Mirror and glide polarisation rules in ARPES: the graphene dark corridor without its mirror

Statement

Consider angle-resolved photoemission (ARPES) of independent electrons, without spin–orbit coupling, in a spatially uniform light field of polarisation ε and photon energy ħω. The intensity of a transition is taken as |M|², with M = ⟨f|D|i⟩ and D = ε·∇.

Let z be the surface normal. Assume that the Hamiltonian H₀ of the crystal with its surface commutes with an operation g, the reflection y → −y followed by a translation v along x. For a mirror v = 0. For a glide v = b/2, where b is the shortest lattice period along x. The initial state has wave vector k along x. The detector lies in the xz plane and receives the parallel wave vector k + G, where G is a surface reciprocal lattice vector along x. Then M vanishes unless

σ τ exp(iGv) = +1.  (1)

Here τ = +1 for p light (ε in the xz plane) and τ = −1 for s light (ε along y). The parity σ = ±1 of the initial state is defined by g|i⟩ = σ exp(−ikv)|i⟩.

In a mirror plane, p light therefore probes even states and s light odd states. In a glide plane, G = 2πm/b with integer m gives exp(iGv) = (−1)^m. The detected parity then reverses in alternate zones, provided that odd m occur, as they do in a primitive rectangular lattice. In normal emission the initial state must transform as a component of the field.

The assumption examined here is that g commutes with the Hamiltonian. In the honeycomb model of graphene, the mirror plane through the zone centre Γ and the corner K exchanges the two sublattices. Rule (1) makes the valence band dark in p light beyond K, which is the dark corridor. Site energies +Δ and −Δ on the two sublattices break this mirror. At an energy E below mid-gap, the ratio of the intensities on the dark and bright sides of K becomes

R ≈ |Δ/(2E) − η|²  (2)

for Δ ≪ E and |η| ≪ 1. The first term comes from parity mixing in the initial state. The number η, defined below, comes from parity mixing in the final state.

Proof of the rule

The final state |f⟩ consists of the plane wave travelling to the detector plus incoming scattered waves, and this boundary condition is taken to fix it uniquely. The operation g multiplies the plane wave by exp[−i(k + G)v] and turns incoming waves into incoming waves. Since g commutes with H₀, the state g|f⟩ is a solution at the same energy, and uniqueness gives

g|f⟩ = exp[−i(k + G)v]|f⟩.

For a mirror, the final state is thus even.

The operation g leaves k unchanged, and g² is the translation by 2v, with eigenvalue exp(−2ikv). Since g commutes with H₀, the initial states can be chosen as eigenstates of g, with eigenvalues ±exp(−ikv). Finally, gDg⁻¹ = τD. Inserting g⁻¹g on both sides of D gives M = στ exp(iGv)M, which proves (1).

In normal emission the plane wave, and hence |f⟩, is invariant under every symmetry operation of the surface. The state D|i⟩ must then contain the totally symmetric representation. This requires |i⟩ to belong to a representation carried by the components of the field.

The first correction

The commutation of g with H₀ was used twice, once for |f⟩ and once for |i⟩. To drop it, add a lattice-periodic local potential W. Any part of W that is even under g can be absorbed in H₀, so take gWg⁻¹ = −W. Let |i⟩ be non-degenerate at its wave vector. Then ⟨i|W|i⟩ = 0, and its energy Eᵢ does not shift in first order.

For a transition forbidden by (1), first-order perturbation theory for |i⟩ and the Lippmann–Schwinger equation for |f⟩ give

M ≈ Σₙ ⟨f|D|n⟩⟨n|W|i⟩/(Eᵢ − Eₙ) + ⟨f|W (Eᵢ + ħω − H₀ + i0)⁻¹ D|i⟩.  (3)

All states here are those of H₀, and n runs over the states at the same k with parity opposite to that of |i⟩. Each use of the assumption yields one term. The forbidden amplitude is of first order in W and the intensity of second order. The first term grows where a band of opposite parity approaches Eᵢ.

The honeycomb lattice

Take lattice vectors a₁ = a(1, 0) and a₂ = a(1/2, √3/2), and sites A and B at (0, −d/2) and (0, d/2), with d = a/√3. The mirror y → −y exchanges A and B. Each site carries one p orbital directed along z. The orbitals are orthonormal, and the nearest-neighbour matrix element is −t, with t > 0.

Form Bloch sums |A⟩ and |B⟩ with phases at the atomic positions, and let k be the detected parallel wave vector, with 0 ≤ k ≤ 2π/a. The neighbours of an A site lie at (0, d) and (±a/2, −d/2), so

⟨A|H₀|B⟩ = −ξ,  ξ = t[1 + 2cos(ka/2)].  (4)

The quantity ξ is positive for k < K = 4π/(3a) and negative for k > K. The combinations |±⟩ = (|A⟩ ± |B⟩)/√2 have parity ±1 and energies ∓ξ. The valence band is therefore even before K and odd beyond it, where p light cannot excite it.

This reversal is a band crossing and involves no glide phase. The mirror followed by a₂ is a glide with v = a/2, but G·a₂ = Ga/2 is a multiple of 2π, so exp(iGv) = 1.

Now let W have the value +Δ on A and −Δ on B, with Δ > 0. In the basis |+⟩, |−⟩ the Hamiltonian is

H = [[−ξ, Δ], [Δ, ξ]],  (5)

with eigenvalues ±E, where E = √(ξ² + Δ²). Define

r = Δ/(E + |ξ|) = (E − |ξ|)/Δ.  (6)

Substitution in (5) shows that the valence state, of energy −E, is

(|+⟩ − r|−⟩)/√(1 + r²) for k < K,
(|−⟩ − r|+⟩)/√(1 + r²) for k > K.

Let M₊ and M₋ be the matrix elements of D from |+⟩ and |−⟩ to the final state of the perturbed crystal. For p light assume M₊ ≠ 0 and define η = M₋/M₊. To first order, η is the second term of (3) divided by M₊. It does not contain the small energy denominator of the two crossing bands.

For Δ < E ≤ √(t² + Δ²), the valence band passes through the energy −E once on each side of K. Take M₊ and η to be the same at these two points. The bright amplitude is then M₊(1 − ηr)/√(1 + r²), and the dark amplitude is M₊(η − r)/√(1 + r²). Hence

R = |r − η|²/|1 − ηr|².  (7)

Expanding (6) with |ξ| = √(E² − Δ²) gives

r = Δ/(2E) + Δ³/(8E³) + …,

and the leading term in (7) proves (2). For η = 0,

R = r² = Δ²/(4E²) + Δ⁴/(8E⁴) + ….  (8)

The hopping t has dropped out of the ratio. At the band edge E = Δ the two points merge, r = 1, and the contrast is lost.

For s light with M₋ ≠ 0 the two parities exchange roles. The dark side is then k < K, and (7) holds with η = M₊/M₋.

Size of the correction

Take the assumed model parameters a = 0.25 nm, t = 3 eV and Δ = 20 meV. The two-band model does not fix η, so compare η = 0 with the assumed real values ±0.01. All numbers below belong to this model. The corner lies at K = 16.8 nm⁻¹, and at E = 100 meV the two points compared are 0.302 nm⁻¹ apart.

The table gives the leading term of (8) and the full ratio (7), in per cent.

E (meV) | Δ²/(4E²) | R, η = 0 | R, η = +0.01 | R, η = −0.01
25 | 16 | 25 | 24.3 | 25.8
50 | 4 | 4.36 | 3.97 | 4.76
100 | 1 | 1.02 | 0.830 | 1.23
500 | 0.0400 | 0.0400 | 0.0100 | 0.0900

For η = 0, the full ratio exceeds the leading term by 2.1 % of that term at 100 meV, and by 56 % at 25 meV.

Equation (6) gives r + 1/r = 2E/Δ. For η = 0 the ratio therefore stays below a chosen level R₀ < 1 when

E > Δ(1 + R₀)/(2√R₀).

For R₀ = 0.01 this means E > 101 meV.

The same relation shows that the initial-state and final-state terms have equal magnitude, r = |η|, at E = Δ(1 + |η|²)/(2|η|), which is 1.00 eV for the assumed nonzero η. For real positive η the two terms cancel at that energy and the corridor is dark there. Between that energy and the band edge r exceeds |η|, so the mixing of the initial state is the larger contribution to the amplitude in the corridor.

The energy E runs in the plot from the band edge across the valence band, and the curves give the full ratio (7) at fixed Δ = 20 meV for η = 0 and η = ±0.01. All three start from R = 1 at E = Δ and nearly coincide while the mixing of the initial state dominates. They separate as r falls towards |η|: for positive η the ratio drops to zero at 1000 meV and rises again, while for negative η it stays above η².

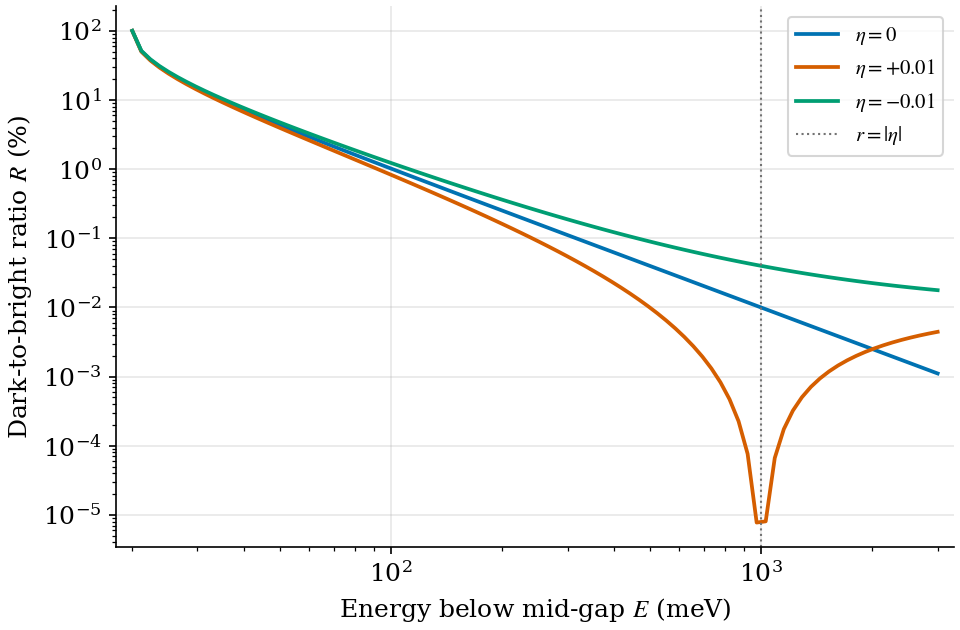

